Rolling-shutter skew and stretch of a moving object

Setting and conventions

A phone films a passing train with a rolling shutter. Successive rows start their exposures t_row = 10 µs apart, and each row collects light for t_exp = 100 µs. The two times are set independently.

Let x count columns and y count rows in the recorded picture, with y increasing in the order of the scan. Pixels are square, so that x and y have the same unit of length, one pixel pitch. Row 0 opens at t = 0. The image of the train moves at constant velocity, v_x pixels/s along the rows and v_y rows/s along the scan, both signed. The lean α of an edge is measured from the column direction and is positive if the edge shifts towards +x as y increases.

The train moves at V = 30 m/s in a plane parallel to the sensor, at a distance Z = 20 m. The model camera is a pinhole with an assumed focal length f = 4.5 mm and an assumed pixel pitch p = 1.5 µm. The image speed is then

v = f V/(Z p) = 4500 pixels/s.

A square panel on the side of the train, with sides of 2 m, covers H = 300 pixels each way when the train stands still. Two ways of holding the phone are considered:

• Landscape: the rows lie along the track, so v_x = v and v_y = 0. The upright edges of the panel may lean.
• Portrait: the scan runs along the track in the direction of travel, so v_x = 0 and v_y = v. The length of the panel along the scan may change.

A wrong attempt

The following argument is wrong, and so are its results, which carry the subscript w.

A row needs the time t_exp to record its part of the picture. The next row therefore looks at the scene one exposure later:

(W1) t(y + 1) − t(y) = t_exp.

In this time a vertical edge moves sideways by v_x t_exp. From one row to the next the recorded edge shifts by that amount, so

(W2) tan α_w = v_x t_exp.

For motion along the scan, a point that starts at row Y is recorded in the row y that meets it, y = Y + v_y t_exp y. Two points a distance H apart are therefore recorded at a separation

(W3) H_w = H/(1 − v_y t_exp).

With the numbers of the setting, v t_exp = 0.450. In landscape the attempt gives a lean of 24.2°. In portrait it gives a panel 545 rows long instead of 300.

The symptom

Keep the exposure time fixed and let t_row go to zero. All rows then open together and close together. A vertical edge moving sideways presents the same history to every row, so every row records the same profile and the edge must stand upright. Yet (W2) does not contain t_row and still predicts a lean of 24.2°. Likewise, (W3) still predicts a stretch, although all rows now watch the object during one common interval and the two ends of the panel are displaced equally.

A second sign points to the cause. The length v_x t_exp is the distance the edge travels while a single row is open. It can be found from one row alone, whereas a lean is a difference between rows. The attempt has computed a blur and called it a skew.

The faulty line

The fault is (W1). It assumes that a row opens when its predecessor closes. In this sensor a row opens t_row after its predecessor opened, whether or not the predecessor has closed. Here t_exp is longer than t_row, so neighbouring exposures overlap. The correct line is

(1) t(y + 1) − t(y) = t_row, hence t(y) = y t_row,

where t(y) is the opening time of row y. The steps from (W1) to (W2) and (W3) would be sound if the interval in them were the right one. The derivation below shows this, and also shows where t_exp does enter.

The mended derivation: skew

Take a sharp vertical edge at x_e(t) = x_0 + v_x t, with v_x > 0, uniform light on the side x < x_e and darkness on the other. The pixel response is linear and unsaturated. The width of the pixel aperture is left out, and x and y are treated as continuous coordinates, with the rows as sampling points.

The edge reaches position x at the time t_c = (x − x_0)/v_x. From then on this position is lit. If t_c falls within the exposure of row y, the signal as a fraction of the full signal is

(2) S(x, y) = (y t_row + t_exp − t_c)/t_exp.

Along the row S falls linearly from 1 to 0 over the distance v_x t_exp. This ramp is the motion blur. Define the recorded edge as the place where S = 1/2. Equation (2) then requires t_c = y t_row + t_exp/2, the middle of the exposure, and

(3) x_rec(y) = x_0 + v_x t_exp/2 + v_x t_row y.

The exposure time shifts the whole edge by the same amount in every row. It drops out of the slope:

(4) tan α = dx_rec/dy = v_x t_row.

For v_x < 0 the lit and dark parts of the exposure change places. The half-level still lies at the middle of the exposure, so (3) and (4) hold with the sign of v_x included.

The mended derivation: stretch

Now take a horizontal edge at y_e(t) = Y + v_y t. Row y records its half-level if the edge crosses that row at the middle of the row's exposure:

y = Y + v_y (y t_row + t_exp/2).

The unknown row y stands on both sides because a later row also looks at a later time. For v_y t_row < 1 the solution is

(5) y_rec = (Y + v_y t_exp/2)/(1 − v_y t_row).

Two edges a distance H apart have the same term v_y t_exp/2, which cancels in the difference:

(6) H_rec = H/(1 − v_y t_row).

An object moving with the scan (v_y > 0) is stretched, and one moving against it (v_y < 0) is shortened.

The blur along the scan follows from the same crossing condition. The ramp of an edge begins and ends at the rows which the edge crosses at their opening and at their closing. These are y = Y/(1 − v_y t_row) and y = (Y + v_y t_exp)/(1 − v_y t_row), so the ramp has the length

(7) B = |v_y| t_exp/(1 − v_y t_row).

The ramps of the two edges stay apart if B < H_rec, that is, if |v_y| t_exp < H. Under this condition each half-level belongs to one edge, as (6) requires. The panel satisfies it, with 0.450 against 300.

A check by pursuit

Equation (6) can be reached without solving for y. Follow the middle of the exposure as it moves down the sensor, starting when it meets the first edge of the panel. The second edge is then H rows ahead. The scan covers these rows in the time H t_row, during which the edge moves on by H q, with q = v_y t_row. Covering that gap takes a further H q t_row, and the edge gains another H q². The total number of rows scanned is

H (1 + q + q² + …) = H/(1 − q) for |q| < 1,

in agreement with (6). Each stage of the pursuit is timed by the delay between rows. The length of the exposure does not enter.

Both motions together

If the object moves both ways, two of its points separated by (ΔX, ΔY) are recorded, by their mid-exposure positions, at the separation

Δy_rec = ΔY/(1 − v_y t_row),
Δx_rec = ΔX + v_x t_row Δy_rec.

For a vertical edge ΔX = 0, and the ratio Δx_rec/Δy_rec is again v_x t_row. The lean in the recorded picture is therefore given by (4) even when the object is also stretched. The sideways offset between the two ends of the edge does grow, because the edge extends over more rows.

The size of the error

For the train, v t_row = 0.0450.

Landscape, lean of an upright edge:
• correct, from (4): 2.58°
• wrong, from (W2): 24.2°

Landscape, sideways offset between the two ends of a panel edge:
• correct: 13.5 pixels
• wrong: 135 pixels

Portrait, length of the panel with the train moving along the scan:
• correct, from (6): 314 rows
• wrong, from (W3): 545 rows

Portrait, with the train moving against the scan at the same speed:
• correct: 287 rows
• wrong: 207 rows

The slip multiplies the tangent of the lean by t_exp/t_row = 10. In the portrait case it makes the panel too long by 231 rows when the train moves along the scan. The true blur in landscape is v t_exp = 0.450 pixel, less than one pixel, while the true skew displaces the ends of a panel edge by 13.5 pixels relative to each other. The picture of the panel is thus sharp to within a pixel and visibly slanted at once.

The error also enters when the speed of the train is read from the picture. Equation (4) gives

V = Z p tan α/(f t_row).

With the correct lean this returns 30 m/s. Putting t_exp in place of t_row gives 3 m/s from the same picture. The slip makes the tangent of the predicted lean too large and, for the same reason, the inferred speed too small by the same factor. The two calculations agree for a moving train if t_exp = t_row, the one case in which (W1) is true.

The correct lean from (4) is compared with the wrong lean from (W2) as t_row varies, for the train in landscape with t_exp held at 100 µs and v at 4500 pixels/s. As t_row goes to zero the correct lean vanishes, while the wrong one stays at 24.2°. The two curves meet only at t_row = t_exp.

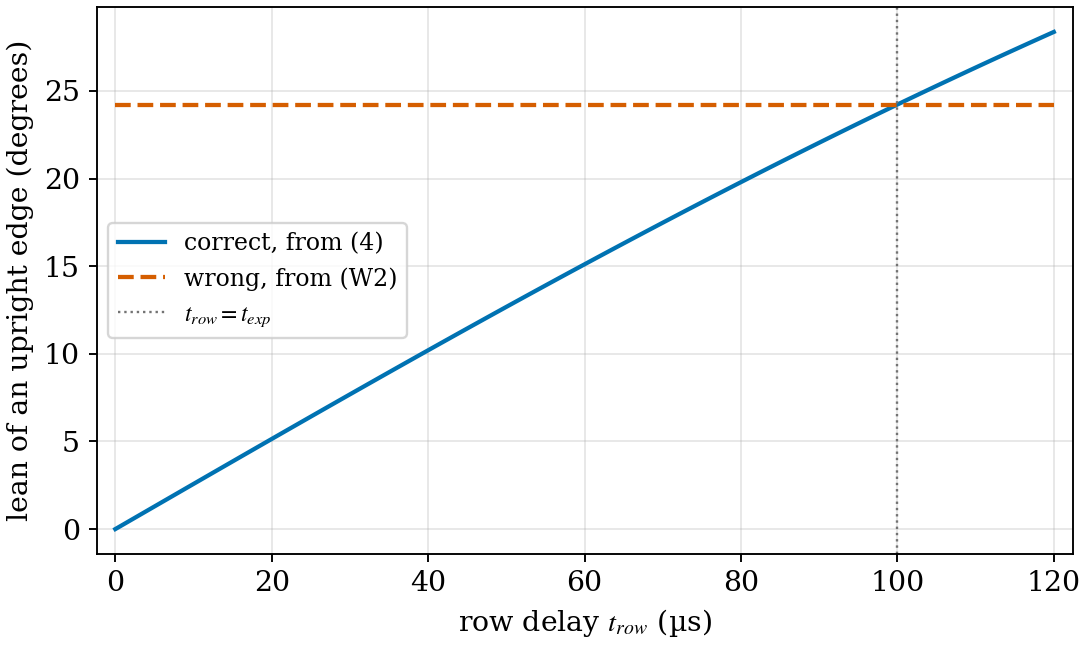

